# The local quadratic path and its curvature at the saddle

## Path and curvature away from the saddle

Let $V(x)$ be a smooth potential energy surface in mass-weighted coordinates, in which the kinetic energy is $\tfrac12|\dot x|^2$ and lengths and angles are Euclidean. Write $g$ for the gradient and $H$ for the Hessian. The reaction path is the curve of steepest descent, with the arc length $s$ increasing downhill. Its unit tangent $v$ and curvature vector $\kappa$ are

$$v=\frac{dx}{ds}=-\frac{g}{|g|},\qquad \kappa=\frac{dv}{ds}. \tag{1}$$

Since $v\cdot v=1$, the vector $\kappa$ is perpendicular to $v$.

The same curve is traced by $dx/dt=-g$, where the parameter $t$ obeys $ds/dt=|g|$. Replace $V$ by its second-order expansion about a point $x_0$, and take axes along the eigenvectors of the Hessian at that point. With eigenvalues $l_i$ and gradient components $g_i$ at $x_0$, the equations separate into $dx_i/dt=-g_i-l_i(x_i-x_{i0})$. Their solution is the local quadratic path,

$$x_i(t)=x_{i0}+g_i\,\frac{e^{-l_it}-1}{l_i},\qquad \frac{ds}{dt}=\Big(\sum_i g_i^2e^{-2l_it}\Big)^{1/2}. \tag{2}$$

For $l_i=0$ the fraction is replaced by its limit $-t$. A step of prescribed length ends at the value of $t$ for which the integral of $ds/dt$ equals that length.

To find the curvature on the full surface, define $\Lambda=v\cdot Hv$. Along the path the chain rule gives

$$\frac{dg}{ds}=Hv,\qquad \frac{d|g|}{ds}=\frac{g\cdot Hv}{|g|}=-\Lambda. \tag{3}$$

Differentiating $v=-g/|g|$ with these two relations yields

$$\kappa=-\frac{(H-\Lambda)\,v}{|g|}, \tag{4}$$

where a scalar next to a matrix stands for that multiple of the unit matrix. The right side is fixed by $g$ and $H$ at one point. The local quadratic path therefore has the same tangent and curvature at $x_0$ as the path on the full surface.

## The problem at the saddle

Let $x^*$ be a first-order saddle: $g=0$, and the Hessian has one negative eigenvalue $\lambda_1$ and positive eigenvalues $\lambda_j$ for $j\ge2$. By the unstable manifold theorem, the trajectories of $dx/dt=-g$ that leave such a point form a smooth curve through it, tangent to the eigenvector of $\lambda_1$. Choose one branch, put $s=0$ at the saddle, and call the unit eigenvector pointing along that branch $v_0$. Then

$$x(s)=x^*+v_0s+\tfrac12\kappa_0s^2+O(s^3),\qquad Hv_0=\lambda_1v_0,\qquad \Lambda(0)=\lambda_1. \tag{5}$$

Equation (2) cannot supply this first step, because with all $g_i=0$ it stays at the saddle for every $t$. Equation (4) does not supply $\kappa_0$ by substitution, because its numerator and denominator both vanish. The curvature has to be found as a limit.

The limit involves the rate of change of the Hessian along the path, which is the array of third derivatives contracted with the tangent. At the saddle we define

$$(F_1)_{ij}=\frac{dH_{ij}}{ds}=\sum_k\frac{\partial^3V}{\partial x_i\,\partial x_j\,\partial x_k}\,v_{0k},\qquad b=F_1v_0-(v_0\cdot F_1v_0)\,v_0. \tag{6}$$

The vector $b$ is the part of $F_1v_0$ perpendicular to $v_0$. In formulas that contain $\lambda_1$ or $b$, the matrix $H$ is the Hessian at the saddle.

## A model of planar ammonia

Restrict NH₃ to geometries with a threefold axis. Let $h$ be the height of the nitrogen atom above the plane of the hydrogen atoms and $\rho$ the distance of each hydrogen atom from the axis, so that the N–H length is $r=(\rho^2+h^2)^{1/2}$. The model potential is a double well in $h$ plus three harmonic bonds:

$$V=E_b\Big(1-\frac{h^2}{h_0^2}\Big)^2+\frac32 f\,(r-r_0)^2. \tag{7}$$

Its parameters are assumed: a barrier $E_b$ of 0.25 eV, a pyramid height $h_0$ of 0.4 Å, a bond length $r_0$ of 1.0 Å and a force constant $f$ of 45 eV/Å². All numerical results below belong to this model. The masses are $m_{\rm H}$ = 1.008 amu and $m_{\rm N}$ = 14.007 amu.

With the centre of mass at rest, the kinetic energy is $\tfrac12\mu\dot h^2+\tfrac32m_{\rm H}\dot\rho^2$, where $\mu=3m_{\rm H}m_{\rm N}/(3m_{\rm H}+m_{\rm N})$ = 2.49 amu. The mass-weighted coordinates are therefore

$$q=\sqrt{\mu}\,h,\qquad y=\sqrt{3m_{\rm H}}\,(\rho-r_0),$$

and the planar saddle lies at $q=y=0$. Near it $r-r_0=(\rho-r_0)+h^2/(2r_0)$ up to terms of third order. Inserting this in Eq. (7) gives, through third order,

$$V=E_b+\tfrac12\lambda_1q^2+\tfrac12\lambda_2y^2+\tfrac12c\,q^2y, \tag{8}$$

$$\lambda_1=-\frac{4E_b}{\mu h_0^2},\qquad \lambda_2=\frac{f}{m_{\rm H}},\qquad c=\frac{3f}{r_0\,\mu\sqrt{3m_{\rm H}}}.$$

The eigenvalues are $\lambda_1$ = −2.51 and $\lambda_2$ = 44.6, both in eV amu⁻¹ Å⁻². The coupling between the umbrella motion and the symmetric N–H stretch is $c$ = 31.2 eV amu$^{-3/2}$ Å⁻³.

In the coordinates $(q,y)$ take $v_0=(1,0)$. The matrix $F_1$ then has zeros on the diagonal and $c$ off the diagonal, so $b=(0,c)$. The curvature vector at the saddle points along the $y$ axis. For the model, a curvature symbol denotes the $y$ component, and its values are quoted in amu$^{-1/2}$ Å⁻¹.

## A wrong attempt

**The following derivation is wrong, and so is its result.** That result is written $\tilde\kappa$ to keep it apart from the true $\kappa_0$.

Clear the denominator of Eq. (4):

$$|g|\,\kappa=-(H-\Lambda)\,v. \tag{W1}$$

At the saddle $|g|=0$, so the attempt discards the left side and differentiates what remains:

$$\frac{d}{ds}\big[(H-\Lambda)\,v\big]_{s=0}=0. \tag{W2}$$

With a prime for $d/ds$, the product rule turns this into

$$(F_1-\Lambda')\,v_0+(H-\lambda_1)\,\tilde\kappa=0. \tag{W3}$$

Here $\Lambda'=v_0\cdot F_1v_0+2\tilde\kappa\cdot Hv_0$. The second term vanishes, because $Hv_0$ is parallel to $v_0$ and the curvature is perpendicular to it. The first term of (W3) is thus $b$. Inverting $\lambda_1-H$ in the subspace perpendicular to $v_0$ gives

$$\tilde\kappa=(\lambda_1-H)^{-1}b\qquad\textbf{(wrong)}. \tag{W4}$$

For the ammonia model the wrong answer is $\tilde\kappa=c/(\lambda_1-\lambda_2)$ = −0.662.

This expression has the dimension of a curvature, is perpendicular to $v_0$, and vanishes on a quadratic surface. In the model it is negative, so it draws the hydrogen atoms towards the axis as the molecule leaves the plane. None of these checks exposes the error.

## The symptom

A steepest-descent path runs along the force. A parabola that represents it through second order must therefore have a tangent that agrees with the downhill direction through first order in $s$. To test this, take a trial parabola

$$x_p(s)=x^*+v_0s+\tfrac12\kappa_ps^2,$$

with any $\kappa_p$ perpendicular to $v_0$. Its unit tangent is $v_0+\kappa_ps+O(s^2)$. The Taylor expansion of the gradient on this curve is

$$g=\lambda_1v_0\,s+\tfrac12\,(H\kappa_p+F_1v_0)\,s^2+O(s^3).$$

For small $s>0$ we have $|g|=-\lambda_1s+O(s^2)$. Normalising the gradient removes the first-order correction along $v_0$, which replaces $F_1v_0$ by $b$. The downhill direction $u=-g/|g|$ is then

$$u=v_0+a\,s+O(s^2),\qquad a=\frac{H\kappa_p+b}{2\lambda_1}. \tag{9}$$

The tangent turns at the rate $\kappa_p$ and the force turns at the rate $a$, so consistency requires $a=\kappa_p$. The wrong answer satisfies $H\tilde\kappa+b=\lambda_1\tilde\kappa$, and Eq. (9) gives

$$a=\tfrac12\,\tilde\kappa. \tag{10}$$

**On the wrong parabola the force turns half as fast as the curve.** For $b\ne0$ this mismatch is independent of the parameters of the surface, and the ratio of the two rates does not approach 1 as the step is shortened.

A second form of the symptom appears when Eq. (4) is evaluated at a point of the trial parabola, where it is no longer singular. Use $u$ as the tangent, and expand the Hessian there as $H+F_1s$. The product $(H-\Lambda)v$ in Eq. (4) becomes $[b+(H-\lambda_1)a]\,s+O(s^2)$. Division by $-|g|$ gives the local curvature

$$\kappa_{\rm loc}\to\frac{b+(H-\lambda_1)\,a}{\lambda_1}\qquad(s\to0^+). \tag{11}$$

With $a=\tilde\kappa/2$ and $(H-\lambda_1)\tilde\kappa=-b$, this limit is $b/(2\lambda_1)$. In the model it equals −6.21, which is 9.38 times the curvature with which the parabola was built. A local quadratic step, Eq. (2), launched from the wrong parabola close to the saddle starts with this much larger curvature.

The table shows both symptoms on the full potential (7), at points of the curve $y=\tilde\kappa q^2/2$. The slope ratio is the slope of the gradient, $(\partial V/\partial y)/(\partial V/\partial q)$, divided by the slope $\tilde\kappa q$ of the parabola. The local curvature is the $y$ component of Eq. (4).

| $h$ (Å) | Slope ratio | Local curvature |
|---|---|---|
| 0.03 | 0.5048 | -6.195 |
| 0.01 | 0.5005 | -6.209 |
| 0.001 | 0.5000 | -6.211 |
| Limit $h\to0$ | 1/2 | -6.211 |
| Required for consistency | 1 | -0.662 |

## The faulty line

Line (W1) is an identity along the path, and (W3) and (W4) follow from (W2). The fault is in **(W2)**, which treats a quantity that vanishes at $s=0$ as though its derivative vanished there too. By Eq. (3), the derivative of the discarded side is

$$\frac{d}{ds}\big(|g|\,\kappa\big)=-\Lambda\,\kappa+|g|\,\kappa'\;\to\;-\lambda_1\kappa_0. \tag{12}$$

The term $|g|\kappa'$ does tend to zero, since $\kappa'$ is bounded on a smooth curve. The term $-\Lambda\kappa$ survives, because $|g|$ grows linearly with distance from the saddle. Both sides of (W1) are of first order in $s$, and the attempt has kept the first-order term of one side while dropping that of the other.

Line (W2) amounts to demanding that the tangent remain an eigenvector of the Hessian through first order in $s$. First-order perturbation theory for the nondegenerate eigenvalue $\lambda_1$ of $H+F_1s$ gives the eigenvector $v_0+s(\lambda_1-H)^{-1}b$. Thus $\tilde\kappa$ is the rate at which the lowest Hessian eigenvector turns. By Eq. (4), however, the curvature is zero at any point with $g\ne0$ where the tangent is an eigenvector of the Hessian. Wherever the path bends at a point with $g\ne0$, its tangent must therefore differ from the lowest eigenvector of the Hessian at that point.

## The mended derivation

Write Eq. (4) as $\kappa=-N/|g|$, with $N=(H-\Lambda)v$. Both $N$ and $|g|$ vanish at $s=0$ and are differentiable along the chosen branch. The product rule used in (W3) and the second relation of Eq. (3) give their derivatives:

$$N'(0)=b+(H-\lambda_1)\,\kappa_0,\qquad |g|'(0)=-\lambda_1.$$

The derivative of the denominator is not zero, so l'Hôpital's rule applies to each component:

$$\kappa_0=\frac{b+(H-\lambda_1)\,\kappa_0}{\lambda_1}. \tag{13}$$

The unknown stands on both sides, because the numerator contains the tangent and the derivative of the tangent is the curvature being sought. Multiplying by $\lambda_1$ and collecting terms gives $(2\lambda_1-H)\kappa_0=b$. One $\lambda_1$ comes from the $\Lambda$ in the numerator, and the other from the slope of the denominator. Since $\lambda_1=v_0\cdot Hv_0$, the result is

$$\boxed{\;\kappa_0=\big(2\,v_0\cdot Hv_0-H\big)^{-1}\big[F_1v_0-(v_0\cdot F_1v_0)\,v_0\big]\;} \tag{14}$$

Its premises are a smooth surface, Euclidean mass-weighted coordinates, and a stationary point with one negative Hessian eigenvalue and all others positive.

The matrix $2\lambda_1-H$ has the eigenvalue $\lambda_1$ along $v_0$ and the eigenvalues $2\lambda_1-\lambda_j$ in the other directions. All are negative, so the inverse exists in the whole space. In the eigenbasis of $H$ the component of $\kappa_0$ along $v_0$ vanishes, and the others are

$$\kappa_{0,j}=-\frac{b_j}{\lambda_j+2|\lambda_1|},\qquad j\ge2. \tag{15}$$

Reversing $v_0$ reverses $F_1$ and leaves $b$ unchanged. The two branches of the path therefore share one curvature vector at the saddle.

The consistency test gives the same result without l'Hôpital's rule. Setting $a=\kappa_p$ in Eq. (9) produces $(2\lambda_1-H)\kappa_p=b$, whose unique solution is Eq. (14). On this route the factor 2 comes from the $\tfrac12$ in the Taylor expansion of the gradient. With $a=\kappa_0$, the limit (11) becomes the right side of Eq. (13), so the local curvature tends to $\kappa_0$ and the second symptom disappears as well.

Equation (14) can be evaluated without the full array of third derivatives. Adding the expansions of the gradient at $x^*\pm\delta v_0$ cancels the odd powers of $\delta$, and $g(x^*)=0$, so

$$F_1v_0=\frac{g(x^*+\delta v_0)+g(x^*-\delta v_0)}{\delta^2}+O(\delta^2). \tag{16}$$

Once the Hessian at the saddle has been diagonalised, two further gradients and Eq. (15) give the curvature with an error of order $\delta^2$. Equation (5) then provides a first point with $g\ne0$, from which Eq. (2) can continue.

For the ammonia model the correct value is $\kappa_0=c/(2\lambda_1-\lambda_2)$ = −0.628. Repeating the test on the full potential, now at points of $y=\kappa_0q^2/2$, gives the required limits:

| $h$ (Å) | Slope ratio | Local curvature |
|---|---|---|
| 0.03 | 1.0080 | -0.553 |
| 0.01 | 1.0009 | -0.620 |
| 0.001 | 1.0000 | -0.628 |
| Limit $h\to0$ | 1 | -0.628 |

## The size of the error

For each transverse mode with $b_j\ne0$, Eqs. (W4) and (15) give

$$\frac{\tilde\kappa_j}{\kappa_{0,j}}=\frac{\lambda_j+2|\lambda_1|}{\lambda_j+|\lambda_1|}=1+\frac{1}{p_j+1},\qquad p_j=\frac{\lambda_j}{|\lambda_1|}. \tag{17}$$

The slip preserves the sign of each component and overestimates its magnitude by a factor between 1 and 2. The factor tends to 2 for a soft mode, $p_j\to0$, and to 1 for a stiff mode, $p_j\to\infty$. The ammonia model has one transverse mode, with $p=\lambda_2/|\lambda_1|$ = 17.8, and its curvature is overestimated by 5.3%.

The relative error in the N–H stretch is larger. On a parabola $y=\kappa_pq^2/2$, the constants of Eq. (8) give $\rho-r_0=(\lambda_2\kappa_p/c)\,h^2/(2r_0)$. The bond length therefore changes as

$$r-r_0=\eta\,\frac{h^2}{2r_0}+O(h^4),\qquad \eta=1+\frac{\lambda_2\kappa_p}{c}. \tag{18}$$

The first term of $\eta$ is the lengthening caused by lifting the nitrogen atom, and the second is the shortening caused by the inward motion of the hydrogen atoms. They cancel at $\kappa_p=-c/\lambda_2$ = −0.699, the curvature of the curve of constant bond length. The stretch measures the difference between $\kappa_p$ and this value. Inserting the correct and the wrong curvature gives

$$\eta_0=\frac{2}{p+2},\qquad \tilde\eta=\frac{1}{p+1}. \tag{19}$$

To leading order in $h$, the energy stored in the bonds is $\tfrac32f\eta^2h^4/(4r_0^2)$, so its ratio is the square of the ratio of the stretches.

| Quantity | Correct | Wrong | Wrong/correct |
|---|---|---|---|
| Curvature (amu$^{-1/2}$ Å⁻¹) | −0.628 | −0.662 | 1.05 |
| Stretch coefficient $\eta$ | 0.101 | 0.0533 | 0.527 |
| Bond energy divided by $h^4$ (eV/Å⁴) | 0.173 | 0.0479 | 0.277 |

The wrong parabola thus gives about half of the N–H stretch near the planar geometry. By Eq. (19) the ratio $\tilde\eta/\eta_0$ tends to 1/2 as $p\to\infty$, so stiffening the bonds removes the relative error in the curvature but leaves that in the stretch.

To follow the error after the first step, keep the leading terms of each gradient component for $y$ of order $q^2$, namely $\partial V/\partial q=\lambda_1q$ and $\partial V/\partial y=\lambda_2y+\tfrac12cq^2$. For $q>0$ the descent curves of this truncated flow obey

$$\frac{dy}{dq}=\frac{\lambda_2y+\tfrac12cq^2}{\lambda_1q},\qquad y=\tfrac12\kappa_0q^2+C\,q^{-p}. \tag{20}$$

The curve that passes through the saddle has $C=0$, which again gives the curvature (14). A start on the wrong parabola at $q=q_1$ selects $C=\tfrac12(\tilde\kappa-\kappa_0)\,q_1^{p+2}$. The offset from the correct path then decays as $(q_1/q)^p$, and in the model it halves each time $q$ grows by 4.0%.

At the starting point this decaying offset adds $\tfrac12p(p+1)(\tilde\kappa-\kappa_0)$ to $d^2y/dq^2$, so that

$$\frac{d^2y}{dq^2}\bigg|_{q_1}=\kappa_0+\tfrac12p(p+1)(\tilde\kappa-\kappa_0)=\frac{c}{2\lambda_1}. \tag{21}$$

This is the anomalous local curvature found from Eq. (11). The descent curve bends sharply to rejoin the correct path, and in doing so it multiplies the error in the starting curvature by $\tfrac12p(p+1)$ = 167. In the ammonia model an error of 5.3% at the saddle thereby becomes a local curvature 9.88 times the correct one at the start of the next step.

The errors in the two curvatures run in opposite directions when the ratios of wrong to correct values are plotted against $p$, the only parameter on which they depend. As the transverse mode stiffens, $\tilde\kappa/\kappa_0$ falls from 2 to 1, while the local curvature (21) divided by $\kappa_0$ grows without bound as $1+p/2$ and the stretch ratio $\tilde\eta/\eta_0$ falls from 1 to 1/2. The ammonia model, marked at $p$ = 17.8, lies on the stiff side, where the curvature at the saddle looks nearly right although the other two quantities are far off.

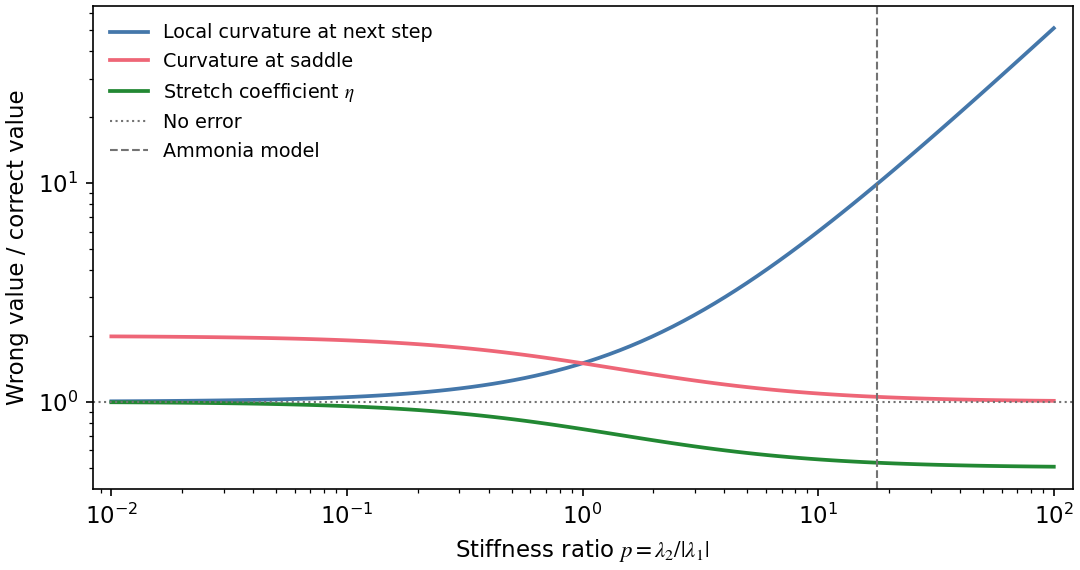

